# How the WF₆ fraction in the exhaust responds to changes in a tungsten etch

## The halogen balance

A reactor receives a halogen $\mathrm{X_2}$ at a flow $N_\mathrm{f}$, counted in molecules per second, and etches a solid M. The **utilization** $u$ is the fraction of the fed halogen that becomes bound in the etch product, so $0\le u\le 1$. The **product mole fraction** $x$ is the product's share of the total particle flow $N$ in the exhaust. The balance rests on three premises:

1. The state is steady, and no halogen accumulates on the solid or the walls.
2. There is a single product, $\mathrm{MX}_m$, and all of it leaves as gas.
3. The feed is pure $\mathrm{X_2}$, and all halogen not bound in the product leaves as $\mathrm{X_2}$.

For tungsten in fluorine we take the net reaction

$$\mathrm{W(s)+3\,F_2\rightarrow WF_6(g)}.$$

> **Predict.** If half of the fluorine is used, does WF₆ make up half of the exhaust, more, or less?

Follow six fed molecules. Three of them form one WF₆ molecule and three pass through, so the product is one molecule in four.

In general, $2uN_\mathrm{f}$ halogen atoms per second enter the product, $m$ to a molecule. The product flow, which equals the number of solid atoms removed per second, is therefore $r=2uN_\mathrm{f}/m$. The unused halogen flow is $(1-u)N_\mathrm{f}$, and $N$ is the sum of the two. Hence

$$x=\frac{r}{N}=\frac{2u/m}{1-u+2u/m}. \tag{1}$$

For WF₆, with $m=6$,

$$u=\frac{3r}{N_\mathrm{f}},\qquad N=N_\mathrm{f}-2r,\qquad x=\frac{u}{3-2u},\qquad u=\frac{3x}{1+2x}. \tag{2}$$

Each tungsten atom removed takes three molecules out of the gas and returns one, which is the origin of the term $-2r$.

## The reference state and the method

The exercise takes as given a feed of 5.0 × 10¹⁹ F₂ molecules per second, an exposed tungsten area $A$ of 700 cm², and a removal flux $j$ of 1.0 × 10¹⁶ atoms per cm² per second. The removal rate $r=jA$ is then 7.0 × 10¹⁸ atoms per second. Equation (2) gives the utilization $u_0$ = 0.420 and the mole fraction $x_0$ = 0.194.

The subscript 0 marks this reference state, and each change below starts from it. Since $x=r/N$,

$$\frac{x}{x_0}=\frac{r/r_0}{N/N_0}. \tag{3}$$

A prediction thus needs two answers: what happens to the product flow, and what happens to the total flow. In changes 1 to 3 the flux $j$ is held fixed. In changes 5 and 6 it responds to the gas composition.

## Change 1: more exposed tungsten

> **Predict.** The area grows by 10 % at fixed flux and feed. Does $x$ grow by the same percentage, by more, or by less? What happens when the area doubles?

**Reasoning.** The product flow grows in proportion to the area. The total flow shrinks, because more tungsten removes more gas molecules. Both effects raise $x$, so it grows more than proportionally.

To estimate the size, define the sensitivity as a logarithmic derivative. From equation (2),

$$S_u=\frac{d\ln x}{d\ln u}=1+\frac{2u}{3-2u}=1+2x. \tag{4}$$

In the reference state $S_u$ = 1.39, so the linear estimate is a rise of 13.9 %.

**Calculation.** Multiply the area, and with it $u$, by a factor $\lambda$. The total flow changes by $-2(\lambda-1)r_0$, and $r_0/N_0=x_0$, so equation (3) gives

$$\frac{x}{x_0}=\frac{\lambda}{1-2(\lambda-1)x_0}. \tag{5}$$

For $\lambda$ = 1.1 the rise is 14.5 %. For $\lambda=2$ the mole fraction grows by a factor of 3.27, to 0.636. The condition $u\le1$ restricts equation (5) to $\lambda\le1/u_0$ = 2.38. At that area the fluorine is used up and the exhaust is pure WF₆.

## Change 2: more gas, fluorine or argon

> **Predict.** At fixed removal rate, either the F₂ feed is doubled, or an argon flow equal to the original F₂ feed is added. Which lowers $x$ more?

**Reasoning.** Both changes leave $r$ alone and add $N_\mathrm{f}$ particles per second to the exhaust, so they lower $x$ by the same factor. The original exhaust flow, $N_\mathrm{f}-2r$, is smaller than the added flow. The total therefore more than doubles, and $x$ falls to less than half.

**Calculation.** Doubling the F₂ feed halves $u$. Equation (5) with $\lambda=1/2$ gives the factor

$$f=\frac{x}{x_0}=\frac{1}{2(1+x_0)}, \tag{6}$$

which is 0.419, so that $x$ = 0.0814.

For argon, relax premise 3 by adding an inert flow $\delta N_\mathrm{f}$ to both feed and exhaust. Then

$$x=\frac{u}{3-2u+3\delta},\qquad u=\frac{3x(1+\delta)}{1+2x}. \tag{7}$$

With $\delta=1$ and $u=u_0$ this gives $x$ = 0.0814, the same value. The utilizations differ: 0.210 with extra fluorine and 0.420 with argon. A reading of $x$ therefore has to be combined with the dilution to yield $u$.

## Change 3: atoms in the exhaust

> **Predict.** A fraction $a$ of the unused F₂ leaves as separate F atoms, while the removal rate stays the same. Does $x$ change, although no more fluorine is bound in the product?

**Reasoning.** Each dissociated molecule counts as two particles, so the total flow rises and $x$ falls. The effect is weaker than a division by $1+a$, because the WF₆ part of the exhaust is not multiplied.

**Calculation.** This change relaxes the second half of premise 3. Unused fluorine makes up the share $1-x_0$ of the reference exhaust, so the added particle flow is $a(1-x_0)N_0$. Equation (3) gives

$$\frac{x}{x_0}=\frac{1}{1+a(1-x_0)}. \tag{8}$$

For an assumed $a$ = 0.2, the model gives a factor of 0.861 and $x$ = 0.167. Inserting this mole fraction into equation (2), which presumes molecular fluorine, returns a utilization of 0.376 in place of the actual 0.420. Unrecognized dissociation thus leads to an underestimate of $u$.

## Change 4: fewer halogen atoms per product molecule

Replace tungsten in F₂ by silicon in Cl₂, with SiCl₄ as the single product and the same molecular feed flow. Equation (1) with $m=4$ becomes $x=u/(2-u)$.

> **Predict.** Is the product fraction higher or lower than for WF₆? Answer once for equal utilization and once for an equal number of solid atoms removed per second.

**Reasoning.** At equal utilization the same number of halogen atoms makes $3/2$ times as many product molecules, while the unused flow is unchanged. The fraction rises, by a factor below $3/2$ because the extra product also enlarges the total. At equal removal rate the product flow is unchanged, but each product molecule uses two halogen molecules instead of three. More halogen is left over, and the fraction falls.

**Calculation.** The total flow grows by $r_0/2$ in the first case and by $r_0$ in the second, so

$$\left.\frac{x}{x_0}\right|_{u}=\frac{3}{2+x_0},\qquad \left.\frac{x}{x_0}\right|_{r}=\frac{1}{1+x_0}. \tag{9}$$

The factors are 1.37 and 0.837. The sign of the response depends on which quantity is held fixed.

## Letting the removal flux respond

Return to tungsten, with $a=0$, and assume a model rate law. The gas is ideal and well mixed, so its F₂ mole fraction $y$ equals that of the exhaust. The temperature is fixed, and the pump holds the total pressure $p$ at a set value. The removal flux is taken to be first order in the F₂ partial pressure,

$$j=kpy,$$

with a coefficient $k$ independent of pressure, flow and composition. The results that follow belong to this model.

Inserting $r=kpyA$ into $u=3r/N_\mathrm{f}$ gives

$$u=Dy,\qquad D=\frac{3kpA}{N_\mathrm{f}},\qquad y=\frac{3(1-u)}{3-2u+3\delta}. \tag{10}$$

The dimensionless number $D$ compares the fluorine consumption in pure F₂ with the supply. Eliminating $y$ leaves $2u^2-3(1+\delta+D)u+3D=0$. The left side equals $3D>0$ at $u=0$ and $-1-3\delta<0$ at $u=1$, so the smaller root is the one between 0 and 1:

$$u=\frac{3(1+\delta+D)-\sqrt{9(1+\delta+D)^2-24D}}{4}. \tag{11}$$

Without argon $y=1-x$, and equations (2) and (10) combine to

$$D=\frac{3x}{(1+2x)(1-x)}. \tag{12}$$

We choose $k$ to reproduce the reference state, which sets $D_0$ = 0.521.

> **Predict.** Is $x$ more or less sensitive to the area now than it was at fixed flux?

It is less sensitive, because additional product displaces fluorine and so lowers the flux. Differentiating the logarithm of equation (12) gives $d\ln D/d\ln x=1/(1+2x)+x/(1-x)$, whose reciprocal is

$$S_D=\frac{d\ln x}{d\ln D}=\frac{(1+2x)(1-x)}{1+2x^2}. \tag{13}$$

This is $S_u$ multiplied by $(1-x)/(1+2x^2)$, a factor between 0 and 1 for $0<x<1$. In the reference state $S_D$ = 1.04, against $S_u$ = 1.39.

Moreover, $S_D-1=x(1-4x)/(1+2x^2)$. Below $x=1/4$ the shrinking total flow outweighs the loss of fluorine, and the response is more than proportional. Above $x=1/4$ it is less than proportional.

## Change 5: double the area or the pressure

> **Predict.** Under the first-order law, which raises $x$ more, doubling the area or doubling the pressure? Does $x$ double?

**Reasoning.** Either change doubles $D$, so both give the same $x$. Since $S_D$ starts near 1, the factor should be near 2. To find on which side it lies, use equation (12) to ask what a doubling of $x$ would require, for $x<1/2$:

$$\frac{D(2x)}{D(x)}=2\,\frac{1+x-2x^2}{1+2x-8x^2}.$$

This exceeds 2 when $6x^2>x$, that is, when $x>1/6$. The reference value $x_0$ lies above $1/6$, so doubling $D$ falls short of doubling $x$.

**Calculation.** Equation (11) with $D=2D_0$ and $\delta=0$ gives $u$ = 0.647. Then $x$ = 0.379, which is 1.95 times the reference value. The removal rate grows by a factor of 1.54 for both changes. With doubled pressure the flux grows by that same factor. With doubled area the removal is spread over twice the surface, and the flux falls to 0.770 of its reference value.

The fixed-flux curve bends upward and reaches pure WF₆ at $\lambda$ = 2.38, while the first-order curve stays close to the proportional line $x=\lambda x_0$, because the loss of fluorine roughly offsets the shrinking total flow. The plot shows $x$ against the area factor $\lambda=A/A_0$, from equation (5) and from equations (2) and (11) with $D=\lambda D_0$. The feed stays at 5.0 × 10¹⁹ F₂ molecules per second, the pressure is fixed, and no argon is added.

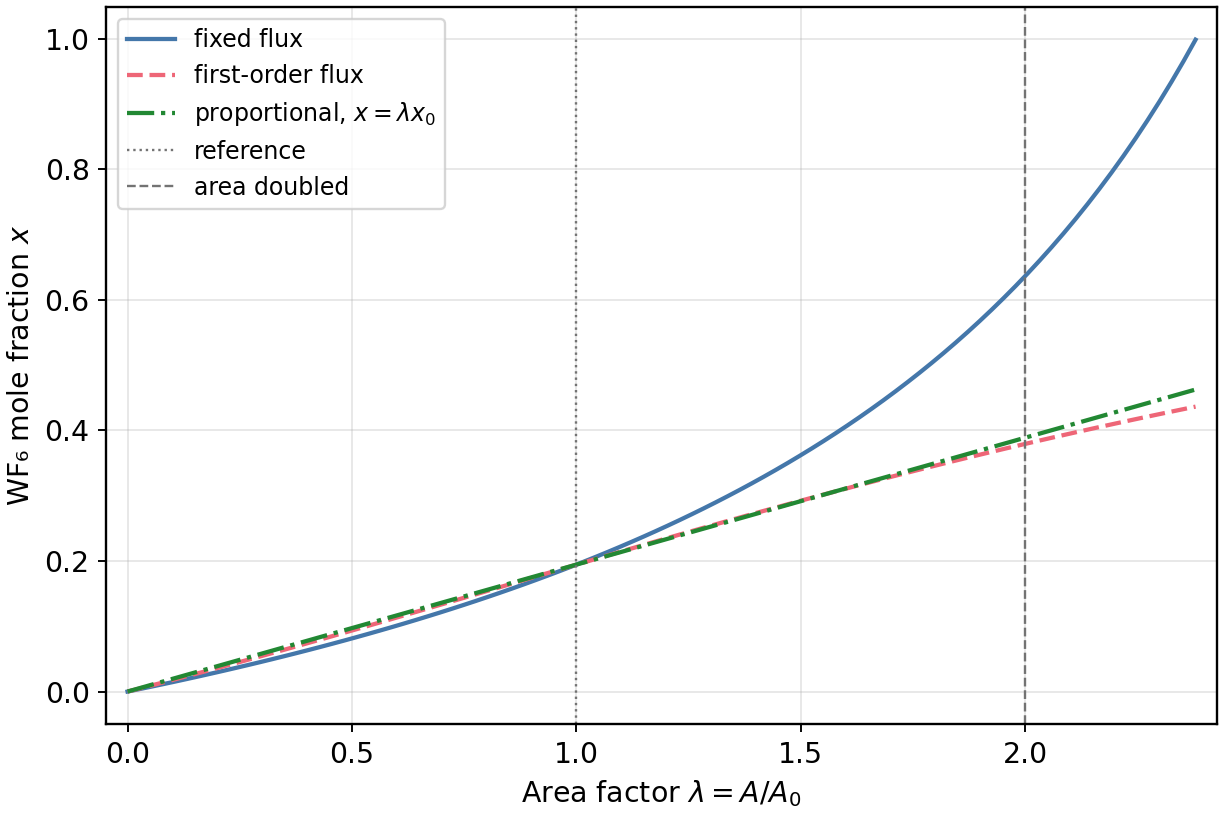

## Change 6: fluorine or argon again

> **Predict.** Repeat change 2 under the first-order law, at fixed pressure. Do extra fluorine and argon still give the same $x$?

**Reasoning.** Doubling the F₂ feed halves $D$. As $x$ falls it stays below $1/4$, where $1<S_D<S_u$. The factor $x/x_0$ must therefore lie between the fixed-flux value $f$ = 0.419 and $1/2$. The fluorine fraction $1-x$ rises, and the removal rate rises with it.

Argon acts twice: it dilutes the product, and it dilutes the fluorine that makes the product. At unchanged $u$ each dilution is by the factor $f$, which suggests the rough estimate $x/x_0\approx f^2$ = 0.175.

**Calculation.** For extra fluorine, equation (11) with $D=D_0/2$ and $\delta=0$ gives $u$ = 0.236 and $x/x_0$ = 0.481, inside the predicted interval. For argon, $D=D_0$ and $\delta=1$ give $u$ = 0.220, and equation (7) gives $x/x_0$ = 0.203. This exceeds $f^2$ because the slower etch leaves more fluorine unused, which offsets part of its dilution.

The tungsten results under the two flux laws compare as follows.

| Change | Flux law | $u$ | $x$ | $x/x_0$ | $r/r_0$ |
|---|---|---|---|---|---|
| Reference | both | 0.420 | 0.194 | 1 | 1 |
| Area doubled | fixed | 0.840 | 0.636 | 3.27 | 2 |
| Area doubled | first order | 0.647 | 0.379 | 1.95 | 1.54 |
| F₂ feed doubled | fixed | 0.210 | 0.0814 | 0.419 | 1 |
| F₂ feed doubled | first order | 0.236 | 0.0935 | 0.481 | 1.13 |
| Argon added, $\delta=1$ | fixed | 0.420 | 0.0814 | 0.419 | 1 |
| Argon added, $\delta=1$ | first order | 0.220 | 0.0395 | 0.203 | 0.523 |

> **Predict.** The area and the F₂ feed are doubled together at fixed pressure, without argon. What happens to $x$ under each law?

At fixed flux, $u=3jA/N_\mathrm{f}$ is unchanged. Under the first-order law, $D=3kpA/N_\mathrm{f}$ is unchanged, and by equation (11) so is $u$. In both cases the reactor removes twice as much tungsten per second, while the WF₆ mole fraction stays at 0.194.